I want to compare two ways in which a light ion can be sent back along its incoming direction by heavier target atoms: one head-on collision, and two successive deflections through a right angle. I will show that both leave it the fraction ((M₂ − M₁)/(M₂ + M₁))² of its energy, first from the conservation laws in the laboratory frame and then from the equations of motion and the geometry of a circle.

Premises and notation

The projectile has mass M₁ and initial kinetic energy E₀. The target atoms have mass M₂ > M₁. The laboratory frame is the rest frame of the target. I adopt four premises.

(a) The particles are point masses obeying nonrelativistic classical mechanics.

(b) Each collision involves the projectile and one free atom. Between collisions the projectile's velocity is constant.

(c) Each atom is at rest before it is struck. A second collision is with a fresh atom of the same mass M₂.

(d) The collisions are elastic.

I give the ion and its neutral atom the same mass and assign no change of velocity to neutralisation, so the results apply to a projectile that arrives as an ion and leaves as a neutral.

The deflection θ, with 0 ≤ θ ≤ π, is the laboratory angle between the projectile's velocities before and after one collision. I write k(θ) for the ratio of outgoing to incoming speed and K(θ) = k(θ)² for the energy fraction kept. Two abbreviations are

A = M₂/M₁ > 1,   r = (M₂ − M₁)/(M₂ + M₁) = (A − 1)/(A + 1),

so that 0 < r < 1.

Two right angles need a further condition to make a reversal. If the first turns the projectile from +x to +y, the second can send it in any direction in the x–z plane. I select −x, which means that both turns lie in one plane and have the same sense.

First derivation: conservation laws in the laboratory

Let p and p′ be the magnitudes of the projectile's momentum before and after a collision. The atom recoils with momentum q at an angle φ to the incoming direction, on the side opposite to the projectile. Momentum conservation along and across that direction gives

p − p′ cos θ = q cos φ,   p′ sin θ = q sin φ.

I square and add to remove φ:

q² = p² + p′² − 2pp′ cos θ.   (1)

Conservation of kinetic energy, p²/(2M₁) = p′²/(2M₁) + q²/(2M₂), gives a second expression,

q² = A(p² − p′²).   (2)

Equating the two, dividing by p² and using k = p′/p, I obtain

(A + 1)k² − 2k cos θ − (A − 1) = 0.   (3)

The incoming energy has dropped out, so the same equation governs a first and a second collision. The product of its roots is −r, which is negative. There is therefore one positive root at each angle, and that root is the speed ratio.

For the head-on collision I put θ = π. Equation (3) then factorises as

(k + 1)[(A + 1)k − (A − 1)] = 0.

The positive root is k = r, so

K(π) = r².   (4)

For a right angle the term linear in k vanishes, leaving (A + 1)k² = A − 1, or

K(π/2) = r.   (5)

The projectile thus enters the second collision with energy rE₀. By premise (c) it keeps the fraction r again, and leaves with r²E₀. Comparison with (4) gives the result:

K(π/2)² = K(π) = ((M₂ − M₁)/(M₂ + M₁))².   (6)

The same quadratic lets me divide the turn unequally. Its positive root is

k(θ) = [cos θ + √(A² − sin²θ)]/(A + 1).   (7)

If two collisions reverse the projectile and the first deflects it by θ, the second must deflect it by π − θ, because that is the angle between the intermediate direction and the reversed one. Replacing θ by π − θ changes the sign of the cosine and leaves the square root unchanged. Hence

k(θ)k(π − θ) = (A² − sin²θ − cos²θ)/(A + 1)² = r.   (8)

Every reversal by two collisions therefore leaves the energy r²E₀. The pair of right angles is the symmetric case. The head-on collision is the end case θ = 0, where k = 1 and the first encounter transfers nothing.

Second derivation: relative motion and a circle of velocities

I start again without using (1) to (8). Let the particles have position vectors x₁ and x₂ and separation s = x₁ − x₂. Let them interact through a potential U(|s|) that vanishes at large separation. With the force f = −∇U, the gradient being taken with respect to s, Newton's equations are

M₁ d²x₁/dt² = f,   M₂ d²x₂/dt² = −f.

Adding them shows that the velocity V of the centre of mass is constant. If the projectile arrives with speed v along the unit vector n, then V = vn/(A + 1).

Dividing each equation by its mass and subtracting gives, for the relative velocity w = ds/dt,

μ dw/dt = f,   μ = M₁M₂/(M₁ + M₂).

The scalar product of this equation with w shows that ½μ|w|² + U is constant in time. Since U vanishes long before and long after the encounter, w begins and ends with the magnitude v. The collision rotates it through some angle χ, the deflection in the centre-of-mass frame.

The projectile's laboratory velocity is V + Aw/(A + 1). In velocity space, with origin O, its final value therefore lies on a sphere whose centre C is at V. The distance d = OC and the radius R are

d = v/(A + 1),   R = Av/(A + 1).   (9)

Because A > 1, the origin is inside the sphere. Each ray from O meets the sphere once, and the distance from O to that point is the outgoing speed in the direction of the ray. Both d and R are proportional to v, so ratios of lengths are the same for every incoming energy.

I cut the sphere with a plane through O and C and mark three points on the resulting circle. The diameter through O ends at F in the forward direction and at B in the backward direction. The perpendicular to this diameter at O meets the circle at P.

At F the relative velocity is unchanged, and OF = R + d = v. At B it is reversed, which is the head-on collision, and OB = R − d. The point P is the outcome of a right-angle deflection in the laboratory.

By Thales' theorem the triangle BPF has a right angle at P. The angles BPO and PFO are then equal, since each is the complement of the angle at B. The right triangles BOP and POF are similar, so OB/OP = OP/OF, or

OP² = OB · OF.   (10)

I divide by v² and use OF = v:

K(π/2) = OB/v = k(π).   (11)

The energy fraction after one right angle equals the speed fraction after a head-on collision. Two right angles square the left side, and converting speed to energy squares the right side. The two paths thus return equal energy, and I have not yet needed its value. That follows from (9):

(OB/v)² = ((R − d)/(R + d))² = ((M₂ − M₁)/(M₂ + M₁))²,

in agreement with (6).

The unequal division has a geometric proof too. A chord through O at the angle θ to the forward direction is split by O into lengths vk(θ) and vk(π − θ). By the intersecting chords theorem their product is OB · OF = rv², which reproduces (8).

Krypton ions on gold

I take Kr⁺ ions from a sputtering discharge, with M₁ = 83.798 amu and E₀ = 500 eV, and a gold target with M₂ = 196.967 amu. The values below are those of the free-atom collision model defined by (a) to (d). The mass ratio is A = 2.350, giving r = 0.403 and r² = 0.162.

In the head-on collision the krypton returns with 81.2 eV, and one gold atom receives (1 − r²)E₀ = 418.8 eV. On the path with two right angles the first gold atom receives (1 − r)E₀ = 298.5 eV and the second r(1 − r)E₀ = 120.3 eV. The same total transfer is now shared between two atoms.

Does the returned energy depend on how the turn is divided between the two atoms? For krypton on gold, with A = 2.350, I plot the fractions K(θ) and K(π − θ) kept in the first and second collisions, and their product, against the first deflection θ. As θ grows the first fraction falls and the second rises, crossing at r = 0.403 for two right angles, while their product stays at the head-on value r² = 0.162.

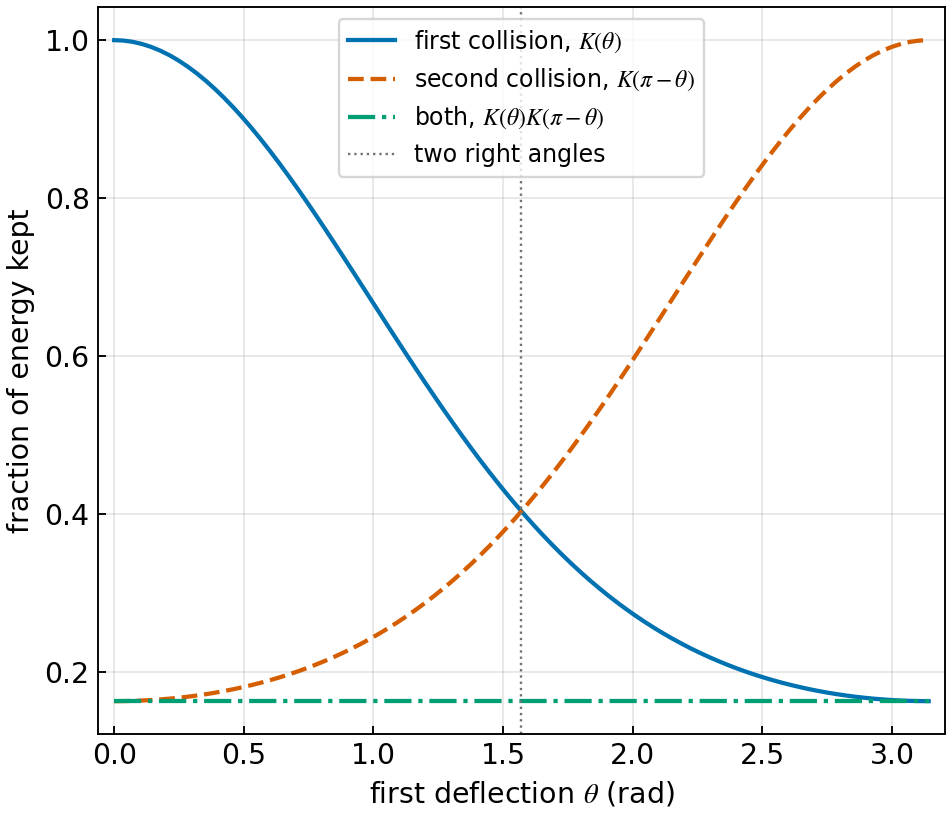

Equation (7), applied to each collision in turn, gives these energies:

Deflections π/6 then 5π/6: 445.5 eV, then 81.2 eV.
Deflections π/3 then 2π/3: 321.1 eV, then 81.2 eV.
Deflections π/2 then π/2: 201.5 eV, then 81.2 eV.
Deflections 2π/3 then π/3: 126.5 eV, then 81.2 eV.

Three coplanar deflections of π/3 in the same sense also reverse the projectile, but leave K(π/3)³E₀ = 132.5 eV, which is larger. The equality therefore does not extend to three collisions.

What each route assumes

The first route assumes that momentum and kinetic energy balance between the states before and after each collision. It uses no force law, no trajectory and no change of frame. The mass condition enters through the choice of root. For A < 1 and θ ≥ π/2, the left side of (3) is positive for every k ≥ 0, so a projectile heavier than the atom can make neither deflection.

The second route assumes Newton's equations with a central potential that vanishes at large separation, the Galilean addition of velocities, and Euclidean geometry. Elasticity is here a consequence of the potential. The mass condition enters as the statement that O lies inside the sphere. Since these equations of motion imply the balances used in the first route, the derivations are independent in method, while the first has the weaker physical premises. Both give the energy on a path that is taken to occur, and neither assigns it a probability.

Both routes require the right angles to be measured in the laboratory. At P the forward component d + R cos χ of the velocity vanishes, so cos χ = −1/A. For krypton on gold this is χ = 2.01 rad, larger than π/2. A right angle in the centre-of-mass frame would instead leave the fraction (d² + R²)/v² = (A² + 1)/(A + 1)², which exceeds r by 2/(A + 1)².

Both routes use (b) and (c) when they multiply the two energy fractions. If the second atom had another mass, still greater than M₁, with its own ratio r′, the product would be rr′. Since r increases strictly with A, this would differ from r².

Finally, the circle shows where elasticity is needed. Suppose each collision reduces the relative speed by the same factor η, with 1/A < η < 1. The centre stays in place and the radius becomes ηR. Equation (10) still holds, but OF is now (ηA + 1)v/(A + 1), which is less than v. Squaring (10) and dividing by v²·OB² gives

K(π/2)²/K(π) = (OF/v)² = ((ηA + 1)/(A + 1))².   (12)

With the masses above and an assumed η = 0.95, this model leaves the twice-deflected projectile 0.931 times the energy of the one reflected head-on. The ratio (12) is below one throughout the stated range of η and reaches one in the elastic limit η = 1, where both paths return r²E₀.